Dear colleague,

The equilibrium variance of an observable, together with one double commutator, confines its static susceptibility between two limits, the Falk–Bruch bounds. I derive them for you twice, first from the distribution of transition frequencies and then from a differential equation in imaginary time. After listing what each route assumes, I apply them to a model of the H₂ stretch.

## The statement

Let $H$ and $A$ be Hermitian. Both derivations are written for finite matrices; the conditions for an infinite spectrum come afterwards. At a temperature $0<T<\infty$, put $\beta=1/k_BT$, $Z=\mathrm{Tr}\,e^{-\beta H}$ and $\langle X\rangle=Z^{-1}\mathrm{Tr}(e^{-\beta H}X)$. A static force $F$ changes $H$ into $H-FA$. With $\delta A=A-\langle A\rangle$, define

$$c=\langle\delta A^2\rangle,\qquad g=\langle[A,[H,A]]\rangle,\qquad \chi_T=\left.\frac{\partial\langle A\rangle_F}{\partial F}\right|_{F=0},\qquad b=\frac{\chi_T}{\beta},$$

and suppose $c>0$. Since $u\tanh u$ rises monotonically from zero to infinity for $u\ge0$, the relation

$$f(u\tanh u)=\frac{\tanh u}{u},\qquad f(0)=1,$$

defines a function $f$ on $[0,\infty)$. The bounds are

$$c\,f\!\left(\frac{\beta g}{4c}\right)\le\frac{\chi_T}{\beta}\le c. \tag{1}$$

## First route: transition frequencies and convexity

Choose eigenstates of $H$, with energies $E_n$ and populations $p_n=e^{-\beta E_n}/Z$, such that $A$ is diagonal within each degenerate level and, among states that share both $E_n$ and $A_{nn}$, the second-order matrix $\sum_{m:\,E_m\ne E_n}A_{nm}A_{mn'}/(E_m-E_n)$ is diagonal too. Second-order perturbation theory gives

$$E_n(F)=E_n-FA_{nn}-F^2\sum_{m:\,E_m\ne E_n}\frac{|A_{mn}|^2}{E_m-E_n}+O(F^3).$$

Insert this into $Z(F)=\sum_ne^{-\beta E_n(F)}$ and use $\chi_T=\beta^{-1}\partial_F^2\ln Z$ at $F=0$. Symmetrising in $m$ and $n$, you find

$$\chi_T=\beta\sum_np_n(\delta A_{nn})^2+\sum_{E_m\ne E_n}|A_{mn}|^2\,\frac{p_n-p_m}{E_m-E_n}. \tag{2}$$

In the same basis,

$$c=\frac12\sum_{m,n}(p_m+p_n)|\delta A_{mn}|^2,\qquad g=\sum_{m,n}(p_n-p_m)(E_m-E_n)|\delta A_{mn}|^2.$$

Give each pair of states a reduced frequency and a weight,

$$u_{mn}=\frac{\beta|E_m-E_n|}{2},\qquad q_{mn}=\frac{(p_m+p_n)|\delta A_{mn}|^2}{2c}.$$

The weights are non-negative and sum to one. The Gibbs populations obey $|p_n-p_m|=(p_n+p_m)\tanh u_{mn}$, so that

$$\frac bc=\sum_{m,n}q_{mn}\frac{\tanh u_{mn}}{u_{mn}},\qquad \frac{\beta g}{4c}=\sum_{m,n}q_{mn}\,u_{mn}\tanh u_{mn}. \tag{3}$$

The terms with $u_{mn}=0$, where the quotient is read as one, reproduce the first sum in (2). Because $\tanh u<u$ for $u>0$, we have $b\le c$. Equality holds precisely when all the weight lies at zero frequency, that is, when $[H,A]=0$.

For the lower bound I show that $f$ is convex. Dividing the derivative of $\tanh u/u$ by that of $y=u\tanh u$ gives

$$f'(y)=-\frac{\sinh2u-2u}{u^2(\sinh2u+2u)}=-\frac{4P(z)}{Q(z)},\qquad z=4u^2,$$

where

$$P(z)=\sum_{k\ge0}\frac{z^k}{(2k+3)!},\qquad Q(z)=2+\sum_{k\ge1}\frac{z^k}{(2k+1)!}.$$

Call the coefficients of $Q$ $d_k$ and those of $P$ $r_kd_k$. Then $r_0=1/12$ and $r_k=1/[(2k+2)(2k+3)]$ for $k\ge1$, a strictly decreasing sequence. Hence, for $z>0$,

$$P'Q-PQ'=\sum_{j<k}(k-j)(r_k-r_j)\,d_jd_k\,z^{j+k-1}<0.$$

Thus $P/Q$ decreases, $f'$ increases, and $f$ is strictly convex. With $y_{mn}=u_{mn}\tanh u_{mn}$, Jensen's inequality applied to (3) yields

$$\frac bc=\sum_{m,n}q_{mn}f(y_{mn})\ge f\Big(\sum_{m,n}q_{mn}y_{mn}\Big)=f\!\left(\frac{\beta g}{4c}\right).$$

This completes (1). By strict convexity, the lower bound is reached precisely when all pairs of nonzero weight share a single transition frequency.

## Second route: a boundary-value problem in imaginary time

For a Hermitian $X$ and $-1\le s\le1$, define

$$K_X(s)=Z^{-1}\,\mathrm{Tr}\!\left[e^{-\beta H(1-s)/2}\,X\,e^{-\beta H(1+s)/2}\,X\right].$$

Cyclicity of the trace makes $K_X$ even in $s$. It also gives $K_X=Z^{-1}\mathrm{Tr}\,MM^\dagger$ with $M=e^{-\beta H(1-s)/4}Xe^{-\beta H(1+s)/4}$, so $K_X>0$ unless $X=0$. Write $K$ for $K_{\delta A}$. Duhamel's formula,

$$\left.\partial_Fe^{-\beta(H-FA)}\right|_{F=0}=\int_0^\beta e^{-(\beta-\tau)H}A\,e^{-\tau H}\,d\tau,$$

applied to the numerator and denominator of $\langle A\rangle_F$, with $\tau=\beta(1+s)/2$, gives

$$b=\int_0^1K(s)\,ds.$$

Put $\mathcal LX=(\beta/2)[H,X]$. Differentiation with respect to $s$ applies $\mathcal L$ to the first $X$ in the trace or, equivalently, $-\mathcal L$ to the second. Since $\langle HA^2\rangle=\langle A^2H\rangle$ implies $g=2\langle A[H,A]\rangle$, the boundary values are

$$K(1)=c,\qquad K'(1)=\frac{\beta g}{4},\qquad K'(0)=0.$$

Differentiating once on each factor gives $K''=K_C$, where $C=i\mathcal L\,\delta A$ is Hermitian. Two integrations by parts then prove the upper bound:

$$c-b=\frac12\int_0^1(1-s^2)\,K_C(s)\,ds\ge0. \tag{4}$$

If $C=0$, then $g=0$ and $b=c$, and both bounds are equalities. Otherwise $\beta g/4=\int_0^1K_C\,ds>0$, and a unique $t>0$ solves

$$t\tanh t=\frac{\beta g}{4c}. \tag{5}$$

Compare $K$ with $K_0(s)=c\cosh(ts)/\cosh t$. By (5), the difference $\Delta=K-K_0$ and its slope both vanish at $s=\pm1$, and $\int_0^1K_0\,ds=c\tanh t/t$ is the lower bound in (1). It remains to show that the integral of $\Delta$ is non-negative.

The operator $\partial_s^2-t^2$ annihilates $K_0$. Applying it twice to $K$, once on each factor in the trace, gives

$$(\partial_s^2-t^2)^2\Delta=K_B,\qquad B=(\mathcal L^2-t^2)\,\delta A,$$

with $B$ Hermitian. Now take the even function

$$w(s)=\frac1{t^4}\left[1-\frac{(\sinh t+t\cosh t)\cosh ts-ts\sinh t\,\sinh ts}{t+\sinh t\cosh t}\right].$$

It satisfies $(\partial_s^2-t^2)^2w=1$, because the squared operator annihilates both $\cosh ts$ and $s\sinh ts$. Substitution gives $w(1)=0$, and its derivative is

$$w'(s)=-\frac{\cosh t\,\cosh ts\,(\tanh ts-s\tanh t)}{t^2\,(t+\sinh t\cosh t)}.$$

This vanishes at $s=1$ and is negative for $0<s<1$, since $\tanh$ is strictly concave for positive arguments. Therefore $w>0$ on $(-1,1)$.

Write $\Delta=\Delta\,(\partial_s^2-t^2)^2w$, integrate over $[-1,1]$, and move the derivatives onto $\Delta$ by parts. Every boundary term contains $\Delta$, $\Delta'$, $w$ or $w'$ at $s=\pm1$ and vanishes. Halving the interval by evenness, you obtain

$$b-c\,f\!\left(\frac{\beta g}{4c}\right)=\int_0^1w(s)\,K_B(s)\,ds\ge0. \tag{6}$$

This is the lower bound again. Equality holds precisely when $B=0$, that is, when $[H,[H,\delta A]]=(2t/\beta)^2\delta A$. The Heisenberg operator $\delta A$ then obeys a harmonic equation of motion with the single angular frequency $2t/\beta\hbar$.

## What each route assumes

**Both routes** assume a canonical state and a force coupled linearly to $A$. Both take $\chi_T$ as the response after the populations have re-equilibrated at fixed temperature. If your measurement holds the populations fixed, it yields the second sum in (2) without the first, and that is a different quantity from the one in (1).

**The first route** uses an eigenbasis, the Gibbs ratio of populations and the convexity of $f$. For an infinite discrete spectrum it requires finite $Z$, $c$ and $g$, and that $Z(F)$ may be differentiated twice term by term at $F=0$. Jensen's inequality then applies to the countably many weights, and no frequency moment beyond the one in $g$ enters.

**The second route** uses neither eigenstates nor the convexity of $f$. It rests on Duhamel's formula, the cyclicity of the trace and the positivity of $\mathrm{Tr}\,MM^\dagger$. For unbounded operators I must assume that these steps remain valid and that $K$ has four continuous derivatives on the closed interval, which includes a finite $K_B(1)=\langle B^2\rangle$. In return, (4) and (6) express both gaps as integrals of non-negative functions.

For a coordinate $A=x$ with $H=-(\hbar^2/2\mu)\partial_x^2+V(x)$, the commutator $[H,x]=-(\hbar^2/\mu)\partial_x$ gives

$$g=\frac{\hbar^2}{\mu},\qquad B=\frac{\beta^2\hbar^2}{4\mu}V'(x)-t^2\,\delta x.$$

So the mass fixes $g$ whatever the potential, and the second route's condition on $\langle B^2\rangle$ amounts to a finite mean-square force.

## The H₂ stretch

I model the stretch of the process gas H₂ as one-dimensional motion without rotation. Here $x$ is the bond extension and $\mu=m_{\mathrm H}/2$, with $m_{\mathrm H}$ = 1.008 amu. I assume a harmonic quantum $\hbar\omega$ = 0.5 eV and a well depth $D$ = 4.5 eV, so the numbers below belong to the model.

For $V=\mu\omega^2x^2/2$, completing the square in $V-Fx$ and summing over the levels give

$$\chi_T=\frac1{\mu\omega^2},\qquad c=\frac{\hbar}{2\mu\omega}\coth\frac{\beta\hbar\omega}{2}.$$

Equation (5) is then solved by $t=\beta\hbar\omega/2$, and $b/c=\tanh t/t$. The harmonic oscillator saturates the lower bound at every temperature.

For the Morse potential $V=D(1-e^{-ax})^2$, with $a=\omega\sqrt{\mu/2D}$ and $\lambda=2D/\hbar\omega$, the bound states are

$$E_n=\hbar\omega\left[n+\tfrac12-\frac{(n+\frac12)^2}{2\lambda}\right],\qquad \psi_n\propto\xi^{\sigma_n/2}e^{-\xi/2}L_n^{(\sigma_n)}(\xi).$$

Here $\xi=2\lambda e^{-ax}$, $\sigma_n=2\lambda-2n-1>0$, and $L_n^{(\sigma)}$ is an associated Laguerre polynomial. The continuum makes $Z$ infinite, so I define the model by restricting $H$ and $x$ to the 18 bound states, with $x_{mn}=\int\psi_mx\psi_n\,dx$ for normalised $\psi_n$. Both routes apply to these finite matrices. I compute $g$ from them too; at the temperatures below it agrees with $\hbar^2/\mu$ to within one part in $10^4$.

| $T$ (K) | Harmonic $b/c=f$ | Morse $f(\beta g/4c)$ | Morse $b/c$ | Morse $b/(cf)-1$ (%) |
|---|---|---|---|---|
| 300 | 0.1034 | 0.1079 | 0.1087 | 0.73 |
| 1000 | 0.3426 | 0.3576 | 0.3602 | 0.73 |
| 3000 | 0.7729 | 0.8045 | 0.8059 | 0.17 |

The Morse coordinate carries several transition frequencies, so the lower bound is strict, yet $b$ exceeds it by less than one per cent in each row. The upper bound, by contrast, overestimates $\chi_T$ at 300 K by a factor of 9.20. At 3000 K the first sum in (2) supplies 6.4 per cent of $\chi_T$. With frozen populations you would find 0.7541 in place of $b/c$, which is below the lower bound.

Set against the two bounds in (1), the Morse values of $b/c$ lie just above the lower one, on which a harmonic oscillator falls exactly. The figure shows them as a function of $\beta g/4c$, from right to left at 300 K, 1000 K and 3000 K, with the frozen-population value at 3000 K outside the allowed region. You can see the two bounds close in on each other as $\beta g/4c$ goes to zero and separate widely towards the cold end.

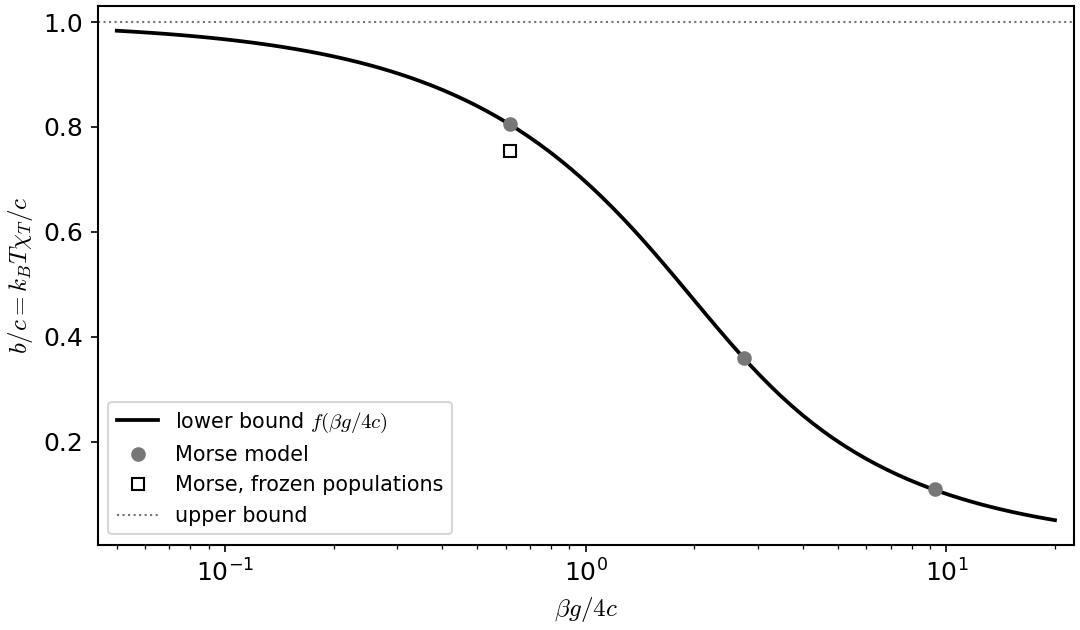

If you know the susceptibility and want the variance, you can invert (1). For $g>0$, equation (5) turns the lower bound into $b\ge\beta g/4t^2$, or $t\ge(\beta/2)\sqrt{g/\chi_T}$. Since $c=\beta g/(4t\tanh t)$ decreases with $t$,

$$k_BT\,\chi_T\le c\le\frac12\sqrt{g\chi_T}\,\coth\!\left(\frac\beta2\sqrt{\frac g{\chi_T}}\right).$$

At 300 K the Morse model has $\chi_T$ = 0.0364 Å²/eV. From this value and $g$ you can place the root-mean-square fluctuation of the bond length between 0.03067 Å and 0.09320 Å, and the direct sum over the model's states gives 0.09303 Å.